\section*{Half-perveance matching of a round extraction aperture}

A proton beam leaves a plasma through a round hole, crosses an accelerating gap and passes through a second hole into a drift space. Two effects set its final angle: the curved plasma boundary aims the ions inward, and the exit hole turns them outward. The goal is to express their sum through the perveance and to find where it vanishes.

\subsection*{1. Premises and conventions}

The plasma boundary, or meniscus, is a spherical cap of radius of curvature $R$ whose rim has radius $a$. Its centre of curvature lies downstream, so ions leaving at right angles to it converge. The distance from meniscus to exit electrode, measured along a radius of the sphere, is $d$; it is held fixed when $R$ changes. The voltage across the gap is $V$. Define
\begin{equation}
x=\frac{d}{R},\qquad P=\frac{I}{V^{3/2}},\qquad p=\frac{P}{P_0},
\end{equation}
where $I$ is the ion current through one aperture and $P_0$ is the perveance for a flat meniscus, $x=0$. The angle $\theta$ of the outermost ion to the axis is positive when the ion moves outward.

The derivation uses these premises:
\begin{enumerate}
\item The ions are of one species, with charge $e$ and mass $m$. They start at rest, and the electric field at the meniscus is zero (space-charge-limited flow).
\item The electrodes beside the beam are shaped so that the flow in the gap is a sector of the flow between concentric spheres.
\item The ratio $a/d$ is small, and the leading order in it is kept. The exit hole has a radius comparable with $a$, so its fringe field occupies a length $\ell$ with $\ell/d$ small.
\item Beyond the exit hole there is neither an applied field nor net space charge.
\item The meniscus is weakly curved: $x$ is small, and the rule is derived to first order in $x$.
\end{enumerate}

\textbf{Predict.} If the meniscus becomes more concave at fixed $V$ and $d$, does the current rise or fall? Converging ions crowd together, which strengthens their space charge. Keep your answer for Section 3.

\subsection*{2. The potential in the gap}

Let $s$ be the distance travelled from the meniscus, so that the distance to the centre of the sphere is $R-s$. Let $\phi(s)$ be the voltage through which an ion has fallen. Energy conservation gives the speed $v=\sqrt{2e\phi/m}$. Current conservation in a sector gives the current density
\begin{equation}
J(s)=J_e\frac{R^2}{(R-s)^2},
\end{equation}
with $J_e$ its value at the meniscus. The charge density is $J/v$. Since $\phi$ is the meniscus potential minus the local potential, Poisson's equation reads $\nabla^2\phi=J/(\varepsilon_0v)$. In spherical symmetry, with $s$ increasing toward the centre, this is
\begin{equation}
\phi''-\frac{2}{R-s}\,\phi'
=\frac{K R^2}{(R-s)^2}\,\phi^{-1/2},
\qquad K=\frac{J_e}{\varepsilon_0}\sqrt{\frac{m}{2e}} .
\label{eq:poisson}
\end{equation}
The conditions at the meniscus are $\phi(0)=0$ and $\phi'(0)=0$.

\textbf{Flat meniscus.} As $R\to\infty$, the equation becomes $\phi''=K\phi^{-1/2}$. Insert $\phi=As^{4/3}$. The left side is $\frac49As^{-2/3}$ and the right side is $KA^{-1/2}s^{-2/3}$, so
\begin{equation}
K=\frac49A^{3/2}.
\label{eq:K}
\end{equation}

\textbf{Predict.} The first correction must carry one factor $1/R$. Which power of $s$ must accompany it to make the correction factor dimensionless?

The combination is $s/R$. Therefore try
\begin{equation}
\phi=As^{4/3}\left(1+c_1\frac{s}{R}\right).
\end{equation}
To first order in $1/R$, equation (\ref{eq:poisson}) is
\begin{equation}
\phi''-\frac2R\phi'=K\left(1+\frac{2s}{R}\right)\phi^{-1/2}.
\end{equation}
Collect the terms proportional to $As^{1/3}/R$. The second derivative contributes $\frac73\cdot\frac43c_1=\frac{28}{9}c_1$. The term with $\phi'$ contributes $-\frac83$. On the right, expanding $\phi^{-1/2}$ and using (\ref{eq:K}) gives $\frac49(2-\frac12c_1)$. Hence
\begin{equation}
\frac{28}{9}c_1-\frac83=\frac89-\frac29c_1
\quad\Longrightarrow\quad c_1=\frac{16}{15}.
\end{equation}

Could another correction be added? A homogeneous correction $s^n$ to the potential obeys $n(n-1)=-\frac29$, so $n=\frac13$ or $n=\frac23$. Any nonzero combination of these powers has an unbounded slope at $s=0$, which the zero-field condition forbids. The correction found is therefore the required one.

\subsection*{3. Current and exit field}

At the exit, $s=d$ and $\phi=V$:
\begin{equation}
V=Ad^{4/3}\left(1+\frac{16}{15}x\right).
\label{eq:V}
\end{equation}
Solve for $A^{3/2}$ and insert it in (\ref{eq:K}). Since $(1+\frac{16}{15}x)^{-3/2}=1-\frac85x$ to first order,
\begin{equation}
J_e=\frac49\varepsilon_0\sqrt{\frac{2e}{m}}\,\frac{V^{3/2}}{d^2}
\left(1-\frac85x\right).
\end{equation}
The area of the spherical cap is
\begin{equation}
2\pi R^2\left(1-\sqrt{1-a^2/R^2}\right)=\pi a^2
\left(1+\frac{a^2}{4R^2}+\dots\right).
\end{equation}
Because $a^2/R^2=(a/d)^2x^2$, the cap area is $\pi a^2$ to the order kept. Multiplication by this area gives
\begin{equation}
P_0=\frac{4\pi\varepsilon_0}{9}\sqrt{\frac{2e}{m}}\,\frac{a^2}{d^2},
\qquad
p=1-\frac85x .
\label{eq:p}
\end{equation}
This answers the first question: greater concavity lowers the current. A measured perveance ratio thus determines the curvature,
\begin{equation}
x=\frac58(1-p).
\label{eq:x}
\end{equation}

The exit lens depends on the field magnitude $E=\phi'(d)$ just before the hole. Differentiation gives
\begin{equation}
E=Ad^{1/3}\left(\frac43+\frac73\cdot\frac{16}{15}x\right).
\end{equation}
Divide by (\ref{eq:V}) and expand:
\begin{equation}
E=\frac{4V}{3d}\left[1+\left(\frac74-1\right)\frac{16}{15}x\right]
=\frac{4V}{3d}\left(1+\frac45x\right).
\label{eq:E}
\end{equation}

\textbf{Predict.} The exit field grows with concavity, while the beam at the exit becomes narrower. Which change has the greater effect on the outward kick? The next section compares their coefficients.

\subsection*{4. The exit hole as a thin lens}

Let $z$ point downstream along the axis. Across the fringe region the axial field falls from $E$ to zero. Apply Gauss's law to a thin cylinder of radius $r$ centred on the axis, with charge density $\rho$:
\begin{equation}
E_r=-\frac r2\frac{dE_z}{dz}+\frac{\rho r}{2\varepsilon_0}.
\end{equation}
When integrated across the lens, the space-charge term is proportional to $\ell$ and vanishes in the thin-lens limit. The first term retains a finite integral, because the total fall of $E_z$ is fixed. The ion radius changes by an amount that vanishes with $\ell$. The voltage changes by an amount of order $E\ell$, which is of order $V\ell/d$, so the speed is constant to leading order.

With $dt=dz/v$, the transverse momentum gained is
\begin{equation}
\Delta p_r=\frac ev\int E_r\,dz
=-\frac{er}{2v}\int_E^0dE_z=\frac{erE}{2v}.
\end{equation}
Divide by the axial momentum $mv$ and use $mv^2/2=eV$:
\begin{equation}
\Delta\theta=\frac{erE}{2mv^2}=\frac{rE}{4V}.
\label{eq:lens}
\end{equation}
The sign is positive, so the lens diverges the ions.

The outermost ion starts at radius $a$ and follows a straight radius of the sphere through the gap. It reaches the lens at
\begin{equation}
r=a(1-x).
\end{equation}
Insert this radius and (\ref{eq:E}) into (\ref{eq:lens}):
\begin{equation}
\Delta\theta=\frac{a}{3d}(1-x)\left(1+\frac45x\right)
=\frac{a}{3d}\left(1-\frac x5\right)
\label{eq:kick}
\end{equation}
to first order. The loss of radius outweighs the gain in field, and the kick decreases slightly in its coefficient: one fifth of $x$ remains.

\subsection*{5. Adding the two angles}

\textbf{Predict.} Before reading on, write the angle with which the outermost ion arrives at the lens, including its sign.

It is $-a/R$, by the small-angle geometry of the sphere. Written with the common factor $a/(3d)$, it equals $-\frac{a}{3d}\,3x$. Adding (\ref{eq:kick}) gives
\begin{equation}
\theta=\frac{a}{3d}\left(1-\frac x5-3x\right)
=\frac{a}{3d}\left(1-\frac{16}{5}x\right).
\label{eq:thetax}
\end{equation}
Now eliminate the curvature with (\ref{eq:x}):
\begin{equation}
\theta=\frac{a}{3d}\left[1-2(1-p)\right],
\end{equation}
which is the matching rule
\begin{equation}
\boxed{\;\theta=\frac{a}{3d}\left(\frac{2P}{P_0}-1\right)\;}
\label{eq:rule}
\end{equation}
The angle vanishes at
\begin{equation}
P=\frac{P_0}{2},\qquad x=\frac{5}{16},\qquad R=\frac{16}{5}d .
\end{equation}

An ion that starts at a smaller radius $b$ has both its arrival angle and its lens kick multiplied by $b/a$. Its final angle is therefore $\theta b/a$. When the outermost ion is parallel to the axis, so are all the others in this model.

\textbf{Predict.} Start at the match, hold the current and gap fixed, and raise the voltage slightly. Does the beam leave inward or outward?

The perveance $I/V^{3/2}$ falls below $P_0/2$, so (\ref{eq:rule}) gives $\theta<0$: the beam converges on leaving the lens. If instead the current rises at fixed voltage, the perveance exceeds $P_0/2$ and the beam diverges.

\subsection*{6. The next order}

The match occurs at $x=5/16$, so the next term in the expansion deserves calculation. Extend the potential to
\begin{equation}
\phi=As^{4/3}\left(1+\frac{16}{15}\frac sR+c_2\frac{s^2}{R^2}\right).
\end{equation}
The terms in (\ref{eq:poisson}) proportional to $1/R^2$ require, with $c_1=16/15$,
\begin{equation}
\frac{70}{9}c_2-\frac{14}{3}c_1-\frac83
=\frac49\left(3-c_1+\frac38c_1^2-\frac12c_2\right),
\end{equation}
and hence $c_2=163/150$. The homogeneous corrections are excluded by the same zero-field condition as before.

Repeating the two expansions of Section 3 with this term gives
\begin{equation}
p=1-\frac85x+\frac{151}{300}x^2,
\qquad
\frac{3dE}{4V}=1+\frac45x+\frac{233}{300}x^2.
\label{eq:second}
\end{equation}
Multiply the second expression by $1-x$ for the beam radius and subtract $3x$ for the arrival angle:
\begin{equation}
\frac{3d}{a}\theta=1-\frac{16}{5}x-\frac{7}{300}x^2 .
\label{eq:theta2}
\end{equation}

\textbf{Predict.} Which relation is altered more by the second-order term: angle against curvature, or perveance against curvature?

The coefficients answer: $7/300$ is smaller than $151/300$. Setting (\ref{eq:theta2}) to zero gives $x=$ 0.3118. The quadratic expression for $p$ in (\ref{eq:second}) then gives $P/P_0=$ 0.550. The half-perveance value is thus the first-order result, and this second-order estimate places the match at a higher perveance.

The scaled exit angle $3d\theta/a$ of the outermost ion is plotted against $P/P_0$ for the matching rule (\ref{eq:rule}) and for the second-order expressions (\ref{eq:second}) and (\ref{eq:theta2}), with the curvature eliminated. The two curves meet at the flat-meniscus value $P=P_0$ and separate as the perveance falls. The second-order curve lies lower, so it crosses zero at $P/P_0=$ 0.550 instead of 1/2.

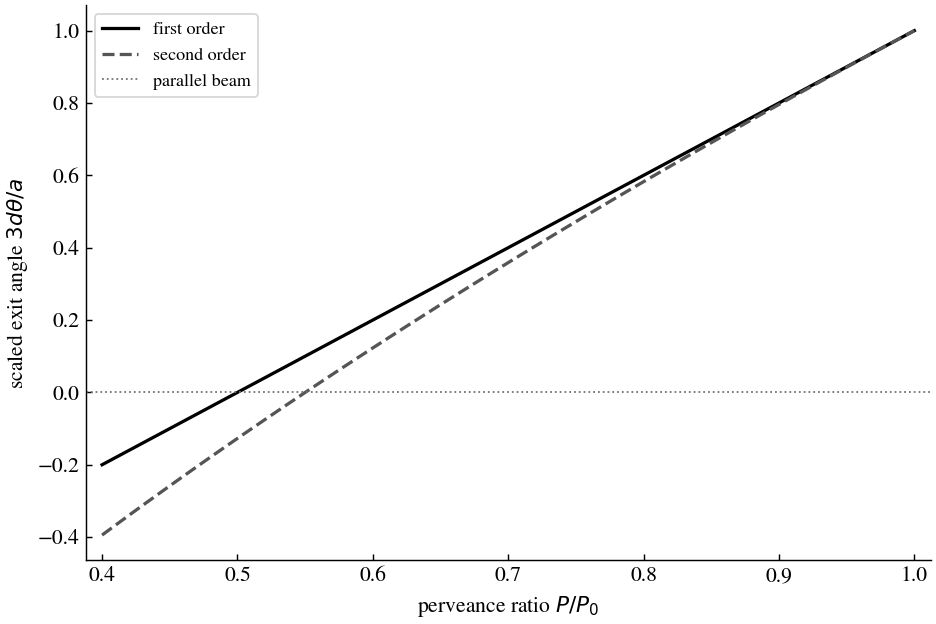

\subsection*{7. Illustration: protons at 30 kV}

Consider a model multi-aperture source that extracts H$^+$ at 30 kV. It has 19 identical apertures of radius $a=$ 1.5 mm, each with a gap $d=$ 10 mm. The beamlets are taken to be independent, and each obeys the premises of Section 1. The ion mass is the proton mass.

\textbf{Step 1: planar current.} From (\ref{eq:p}), the current per aperture for a flat meniscus is
\begin{equation}
I_0=P_0V^{3/2}=\frac{4\pi\varepsilon_0}{9}
\sqrt{\frac{2e}{m}}\,\frac{a^2}{d^2}V^{3/2}.
\end{equation}
Its value is 20.0 mA. With $p=1$, rule (\ref{eq:rule}) gives an outward edge angle of 50 mrad.

\textbf{Predict.} What current per aperture makes the beamlets parallel according to the first-order rule?

\textbf{Step 2: matched current.} Half the planar current is 10.0 mA per aperture, or 190 mA for the whole array. Divided by the aperture area, this requires an ion current density of 142 mA/cm$^2$ at the meniscus.

\textbf{Step 3: check the angles.} The matched meniscus has $R=16d/5=$ 32 mm. The outermost ion arrives at the lens with an inward angle $a/R=$ 46.9 mrad. Equation (\ref{eq:kick}) gives an outward kick of 46.9 mrad. The two cancel, as the rule demands.

\textbf{Step 4: include the next order.} The second-order estimate of Section 6 changes the matched current to 11.0 mA per aperture, or 209 mA for the array. The first-order design value for the array remains $I=\frac12P_0V^{3/2}$ per aperture, which totals 190 mA.